To obtain the spectrum of a half-filled Hubbard chain at zero temperature, we solve two-site clusters exactly and treat the hopping $V$ between them as a perturbation. At momentum $k=0$ only the bonding orbital of each dimer contributes, so the cluster Green function $G_c$ is a scalar and $V=-t$. Figure 1 compares two ways of using the same first-order information: adding the correction to $G_c$, or subtracting $V$ from $G_c^{-1}$.

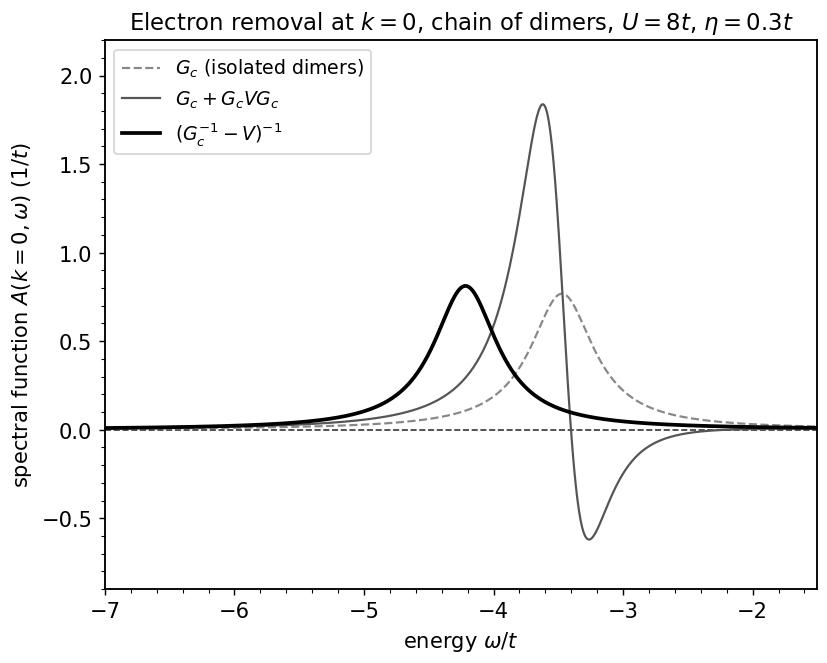

**Figure 1.** Electron-removal spectrum at $k=0$ for on-site repulsion $U=8t$, with energies measured from the chemical potential. Dashed: isolated dimers. Thin solid: Green function truncated at first order in $V$. Thick solid: first order in the inverse (cluster perturbation theory). The Lorentzian half-width $\eta=0.3t$ is imposed for display and is not a lifetime.

The thin curve drops below zero, which no spectral function may do. Its lobes reveal the cause: a truncated series cannot move a pole, and instead adds a double pole at the old energy. The integral over all energies does not expose the fault, because the added term, $G_cVG_c$, carries zero net weight.

The inverse form moves the pole, and the dashed peak predicts how far. Its height, about $0.77/t$, multiplied by $\pi\eta$ gives a pole weight $p\approx0.7$. To first order the shift is $pV\approx-0.7t$, which can be checked against the horizontal distance between the dashed and thick maxima. This shift is more than twice $\eta$, too large for a first-order expansion of the line shape. For a single pole, the truncated curve stays non-negative only if $\eta\ge p|V|$, here about $0.7t$; a smaller $\eta$ deepens the negative lobe, whereas the thick curve remains positive at any $\eta$. Positivity does not make the latter exact: at $|V|=t$ the neglected higher-order terms are not small, and its peak position remains approximate.